# Reverse-bias slope in thermionic-field emission

**Student:** A Ni contact on n-GaN has a barrier $\phi_B$ measured from the metal's Fermi level. In the ideal depletion model a reverse voltage leaves $\phi_B$ where it is. Why should the electron flow out of the metal grow at all?

**Lecturer:** Because the barrier gets thinner near its top. For a uniformly doped contact the growth is mainly

$$J_r\propto e^{qV_r/E_r},\qquad E_r=\frac{E_{00}}{E_{00}/kT-\tanh(E_{00}/kT)},\qquad E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .$$

Here $N$ is the density of ionised donors, $m$ the effective mass, $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity in SI units, and $V_r>0$ in reverse. I write $x=E_{00}/kT$ throughout.

**Student:** "Thinner" needs a potential. Which one?

**Lecturer:** Let $z$ be the distance from the inner edge of the depletion layer towards the metal, which sits at $z=W$. Electron energies start from the conduction-band edge in the neutral bulk. The donor charge $qN$ is the sole charge in the layer, so Poisson's equation gives $E_c''=q^2N/\varepsilon$. With $E_c=E_c'=0$ at $z=0$,

$$E_c(z)=\frac{q^2N}{2\varepsilon}z^2,\qquad U\equiv E_c(W)=\frac{q^2N}{2\varepsilon}W^2 .$$

Let the bulk Fermi level lie $\zeta$ below the band edge. Reverse bias lifts the metal's Fermi level to $F=qV_r-\zeta$, and the barrier top lies $\phi_B$ above that:

$$U=\phi_B+qV_r-\zeta,\qquad F=U-\phi_B .$$

At an energy $\delta$ below the top, the forbidden stretch has a length proportional to $\sqrt U-\sqrt{U-\delta}$. This falls as $U$ rises, so the barrier does get thinner at fixed depth below its top.

## First derivation: transmission and the most favourable energy

**Student:** Then compute the transmission.

**Lecturer:** Let $E$ be the energy of the motion normal to the contact. For $0<E<U$ the WKB transmission is $e^{-b(E)}$ with

$$b(E)=\frac{2}{\hbar}\int_{z_E}^{W}\sqrt{2m\,[E_c(z)-E]}\,dz,\qquad E_c(z_E)=E .$$

Substitute $s=\sqrt{E_c}$, so that $dz=\sqrt{2\varepsilon/(q^2N)}\,ds$. The constants in front combine to $4\sqrt{m\varepsilon/N}/(\hbar q)=2/E_{00}$, hence

$$b=\frac{2}{E_{00}}\int_{\sqrt E}^{\sqrt U}\sqrt{s^2-E}\,ds
=\frac{1}{E_{00}}\left[\sqrt{U(U-E)}-E\,\mathrm{arcosh}\sqrt{U/E}\right].$$

Now label the energy by a number $y>0$ through $E=U/\cosh^2y$. Then $\sqrt{U-E}=\sqrt U\tanh y$ and

$$b=\frac{U}{E_{00}}\left(\tanh y-\frac{y}{\cosh^2y}\right).$$

**Student:** That label looks like decoration. What does it buy?

**Lecturer:** A simple derivative. The first term contributes $1/\cosh^2y$ to $db/dy$, and the second contributes $-1/\cosh^2y+2y\tanh y/\cosh^2y$, each times $U/E_{00}$. What survives is $(U/E_{00})\,2y\tanh y/\cosh^2y$. Since $dE/dy=-2U\tanh y/\cosh^2y$,

$$\frac{db}{dE}=-\frac{y}{E_{00}} .$$

So $y/E_{00}$ is the rate at which the tunnelling exponent drops when an electron gains energy.

**Student:** And the number of electrons at energy $E$?

**Lecturer:** Count states with spin. Integrating a Fermi distribution over the transverse motion, with transverse momentum conserved and the isotropic mass $m$, gives

$$J_r=\frac{qm\,kT}{2\pi^2\hbar^3}\int e^{-b(E)}\ln\!\left[1+e^{-(E-F)/kT}\right]dE .$$

Where $E-F\gg kT$, the logarithm becomes $e^{-(E-F)/kT}$. In the same Boltzmann form, the opposite flow from the semiconductor is smaller by $e^{-qV_r/kT}$, because the two Fermi levels differ by $qV_r$. I take $qV_r\gg kT$ and drop it.

The integrand is then $e^{-\Phi}$, with

$$\Phi(E)=\frac{E-F}{kT}+b(E),\qquad \frac{d\Phi}{dE}=\frac{1}{kT}-\frac{y}{E_{00}}=\frac{x-y}{E_{00}} .$$

**Student:** A zero derivative could mark a minimum of the integrand.

**Lecturer:** Check the sign. High energies have small $y$. For $y<x$ the derivative is positive, so $\Phi$ increases towards the barrier top. For $y>x$ it is negative, so $\Phi$ increases towards low energies. Hence $\Phi$ has its minimum at $y=x$, and the integrand peaks at

$$E_m=\frac{U}{\cosh^2x} .$$

Insert this:

$$\Phi_m=\frac{E_m-F}{kT}+\frac{U\tanh x}{E_{00}}-\frac{xE_m}{E_{00}} .$$

Since $x/E_{00}=1/kT$, the two terms in $E_m$ cancel. With $F=U-\phi_B$,

$$-\Phi_m=-\frac{\phi_B}{kT}+U\left(\frac1{kT}-\frac{\tanh x}{E_{00}}\right)
=-\frac{\phi_B}{kT}+\frac{U}{E_r} .$$

The bracket is $(x-\tanh x)/E_{00}$, which is $1/E_r$. Since $U$ contains $qV_r$ with coefficient one, the factor $e^{qV_r/E_r}$ follows.

**Student:** You said "mainly". What did you leave out?

**Lecturer:** The width of the peak. From $db/dE=-y/E_{00}$,

$$b''(E_m)=-\frac{1}{E_{00}}\left(\frac{dE}{dy}\right)^{-1}_{y=x}=\frac{\cosh^2x}{2E_{00}U\tanh x}\equiv\frac1{\sigma^2} .$$

A Gaussian integral of standard deviation $\sigma$ supplies $\sqrt{2\pi}\,\sigma$:

$$J_r\simeq\frac{qm\,kT}{2\pi^2\hbar^3}\,\frac{\sqrt{4\pi E_{00}U\tanh x}}{\cosh x}\,
\exp\!\left(-\frac{\phi_B}{kT}+\frac{U}{E_r}\right).$$

The prefactor varies as $\sqrt U$, so the full logarithmic slope is

$$\frac{d\ln J_r}{d(qV_r)}=\frac1{E_r}+\frac1{2U} .$$

"Mainly" means that $E_r<2U$, so the first term is the larger one.

**Student:** The metal's Fermi level climbs with bias. Does it overtake $E_m$?

**Lecturer:** Yes, at a definite voltage. The peak lies above $F$ when $U/\cosh^2x>U-\phi_B$, or $U\tanh^2x<\phi_B$. Inserting $U$ and using $\coth^2x-1=1/\sinh^2x$,

$$qV_r<\zeta+\frac{\phi_B}{\sinh^2x} .$$

The derivation needs the peak several $kT$ and also a few widths $\sigma$ above $F$, so it must stay below this limit. The peak must also lie a few $\sigma$ below the barrier top.

## Second derivation: thermal density at the metal plane

**Student:** Everything so far hangs on WKB and on one favourable energy. Can you get the slope without either?

**Lecturer:** Yes, by summing over states. The band edge is half of an oscillator potential:

$$E_c(z)=\tfrac12m\omega^2z^2,\qquad \omega=q\sqrt{\frac{N}{m\varepsilon}},\qquad \hbar\omega=2E_{00} .$$

Build the semiconductor states $\psi_n$ in this parabola, continued past the metal plane and mirrored to $z<0$. Their energies are $E_n=(n+\tfrac12)\hbar\omega$. Let the metal couple to each state through its amplitude at the plane, with matrix element $g\,\psi_n(W)$. By Fermi's golden rule the filling rate of an empty state is proportional to $|g|^2|\psi_n(W)|^2$ times the occupation of the metal at that energy. Take $g$ and the metal's density of states as independent of energy and bias, and the occupation as a Boltzmann factor. Then

$$J_r=C\,e^{F/kT}\,S,\qquad S=\sum_{n=0}^{\infty}|\psi_n(W)|^2e^{-E_n/kT},$$

where $C$ holds the coupling and the transverse sum and does not depend on $V_r$.

**Student:** An infinite sum of squared Hermite polynomials is not progress.

**Lecturer:** It has a closed form. With $\eta^2=m\omega W^2/\hbar$ the oscillator states obey

$$|\psi_n(W)|^2=\sqrt{\frac{m\omega}{\pi\hbar}}\,\frac{H_n(\eta)^2e^{-\eta^2}}{2^nn!} .$$

Mehler's formula on the diagonal states, for $|r|<1$,

$$\sum_{n=0}^{\infty}\frac{H_n(\eta)^2}{2^nn!}r^n=\frac{1}{\sqrt{1-r^2}}\exp\!\left(\frac{2r\eta^2}{1+r}\right).$$

Here $r=e^{-\hbar\omega/kT}=e^{-2x}$. The exponent, together with $-\eta^2$, becomes

$$-\eta^2\,\frac{1-r}{1+r}=-\eta^2\tanh x .$$

The zero-point factor is $e^{-x}$, and $e^{-x}/\sqrt{1-e^{-4x}}=1/\sqrt{2\sinh2x}$. Therefore

$$S=\sqrt{\frac{m\omega}{2\pi\hbar\sinh2x}}\;e^{-\eta^2\tanh x} .$$

**Student:** Where is the voltage?

**Lecturer:** In $W$ and in $F$. From $U=\tfrac12m\omega^2W^2$,

$$\eta^2=\frac{2U}{\hbar\omega}=\frac{U}{E_{00}} .$$

With $F=U-\phi_B$ the current is

$$J_r=C\sqrt{\frac{m\omega}{2\pi\hbar\sinh2x}}\,
\exp\!\left(\frac{U-\phi_B}{kT}-\frac{U\tanh x}{E_{00}}\right),$$

and the exponent is again $-\phi_B/kT+U/E_r$. No transmission formula was used, and no energy was singled out.

**Student:** Your mirrored half of the parabola is fictitious. The bulk band is flat there.

**Lecturer:** It is a premise of this route. One can test how much the sum cares about that side by putting a hard wall at $z=0$ instead. The wall keeps the odd states and doubles their density, so $S$ becomes $S-S_-$, where $S_-$ carries an extra $(-1)^n$ in each term. That replaces $r$ by $-r$ in Mehler's formula and $\tanh x$ by $\coth x$ in the exponent:

$$\frac{S_-}{S}=\exp\!\left[-\frac{U}{E_{00}}(\coth x-\tanh x)\right]=\exp\!\left(-\frac{2U}{E_{00}\sinh2x}\right).$$

This is the relative change of the current between mirror and wall. I shall put a number to it below.

**Student:** There is still a mismatch. The first route has a prefactor $\sqrt U$, and the second has none.

**Lecturer:** The mismatch comes from the coupling rule. In WKB form, the squared wave function under the barrier is

$$|\psi_n(W)|^2\simeq\frac{m\omega}{2\pi\hbar\kappa}e^{-b(E_n)},\qquad \hbar\kappa=\sqrt{2m(U-E_n)} .$$

It has a factor $1/\kappa$ that the transmission $e^{-b}$ lacks. At the peak, $\hbar\kappa=\sqrt{2mU}\tanh x$, which grows as $\sqrt U$. Replace the sum by $\int dE/(\hbar\omega)$ and use the Gaussian width from before. The prefactor of $S$ becomes

$$\frac{m}{2\pi\hbar\sqrt{2mU}\tanh x}\,\frac{\sqrt{4\pi E_{00}U\tanh x}}{\cosh x}
=\sqrt{\frac{m\omega}{2\pi\hbar\sinh2x}} ,$$

which is Mehler's prefactor. So the two routes share the exponential slope, and their prefactors differ by the $\kappa$ in the assumed coupling.

## Weak tunnelling

**Student:** If tunnelling disappears, the reverse current should stop growing. Does $E_r$ know that?

**Lecturer:** Expand for small $x$:

$$x-\tanh x=\frac{x^3}{3}-\frac{2x^5}{15}+\dots$$

so that

$$E_r=\frac{3(kT)^3}{E_{00}^2}\left(1+\frac{2x^2}{5}+\dots\right).$$

As $E_{00}\to0$ at fixed $T$, $E_r\to\infty$ and the exponential growth stops.

**Student:** Why the cube of $kT$? A tunnelling rate linear in $x$ would have given something else.

**Lecturer:** Two linear terms cancel. Raising $U$ by $dU$ lifts the metal's Fermi level, which gains $dU/kT$ in the exponent. It also raises the cost of reaching the far side by $\tanh x\,dU/E_{00}$. To lowest order that cost is $dU/kT$ as well. The growth is what remains, and the remainder starts at $x^3$.

## Numbers for the contact

**Student:** Put in the Ni contact at 300 K.

**Lecturer:** The doping is 10¹⁸ cm⁻³. For GaN with its $c$ axis normal to the contact I take the compiled value $\varepsilon_r=$ 10.4 (Ioffe Institute). The rest is assumed: a mass of 0.2 free-electron masses, a barrier $\phi_B=$ 1.0 eV for the Ni interface, and $\zeta=$ 17 meV. The results are therefore those of a model contact.

They give $E_{00}=$ 12.9 meV against $kT=$ 25.9 meV, so $x=$ 0.498. Then

- $E_r=$ 344 meV from the full formula;
- $3(kT)^3/E_{00}^2=$ 313 meV from the leading weak-tunnelling term, which is smaller;
- one decade of current per 0.792 V from the exponential factor alone.

**Student:** And are you inside the range you derived?

**Lecturer:** The peak meets the metal's Fermi level at $V_r=$ 3.73 V. Take two voltages below that:

| $V_r$ (V) | $U$ (eV) | $E_m-F$ (eV) | $U-E_m$ (eV) | $\sigma$ (eV) |
|---|---|---|---|---|
| 0.5 | 1.48 | 0.685 | 0.315 | 0.118 |
| 1.5 | 2.48 | 0.473 | 0.527 | 0.152 |

In both rows the peak is more than two widths away from the Fermi level and from the barrier top. Numerical integration of the Boltzmann integrand under the barrier agrees with the Gaussian formula within 2 percent at both voltages.

Between the two voltages, the first route gives a current ratio of 23.7, of which the exponential supplies 18.3. At the lower voltage the prefactor adds a fraction 0.116 to the slope $1/E_r$. The change from mirror to wall in the second route is a relative 3 × 10⁻⁸⁶ there.

**Student:** I see nickel in $\phi_B$ and nowhere in $E_r$.

**Lecturer:** That is what the formula says. Within this model, a different metal on the same layer changes the size of the current and the voltage limit, while $E_r$ depends on $N$, $m$, $\varepsilon$ and $T$.

The plot below shows the dependence on $N$, with $T=$ 300 K, $\varepsilon_r=$ 10.4 and a mass of 0.2 free-electron masses held fixed. $E_r$ falls as the doping rises, so the current grows more steeply with reverse voltage. The leading weak-tunnelling term lies below the full formula throughout, and the relative gap widens towards high doping.

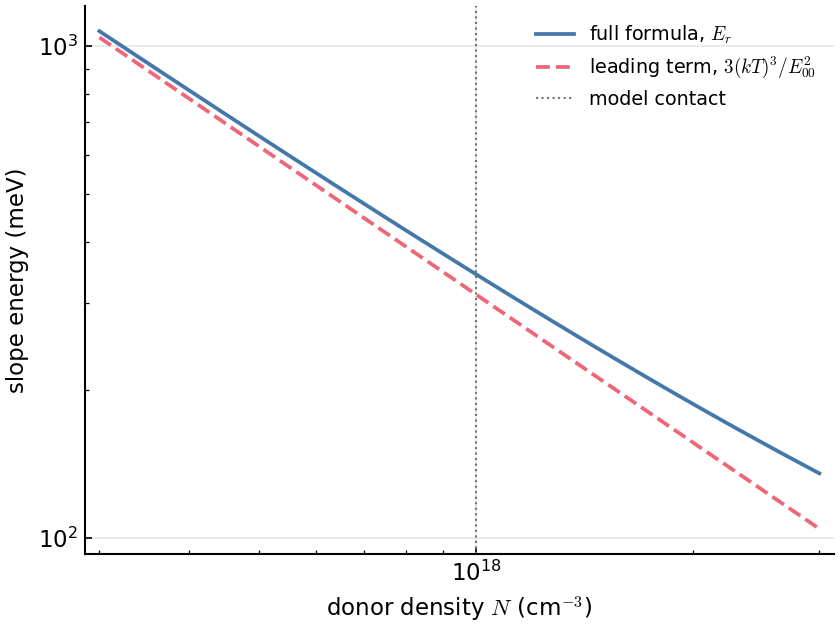

## What each route assumes

**Student:** Then separate the premises. Which ones are common?

**Lecturer:** Both routes use these:

- uniform, fully ionised donors and no other charge in the depletion layer, hence a parabolic band edge;
- one isotropic effective mass and conserved transverse momentum;
- a barrier $\phi_B$ that does not change with bias, so no image-force lowering;
- Boltzmann occupation in the metal at the energies that carry the current, hence the voltage limit above;
- $qV_r\gg kT$, so that the return flow can be dropped.

The first route adds:

- the WKB transmission $e^{-b}$ with unit prefactor;
- a peak between $F$ and the barrier top, separated from both by a few $\sigma$, so that a Gaussian integral applies.

The second route adds:

- weak coupling at the metal plane, treated by the golden rule, with empty final states;
- a coupling and a metal density of states independent of energy and bias;
- oscillator states in place of those of the flat bulk and the cut-off barrier.

**Student:** So if I distrust WKB, the slope survives through the second list, and if I distrust the constant coupling, it survives through the first.

**Lecturer:** Yes, as long as the common list holds. Under either set of additions the exponential factor is $e^{qV_r/E_r}$, with $1/E_r=1/kT-\tanh(E_{00}/kT)/E_{00}$.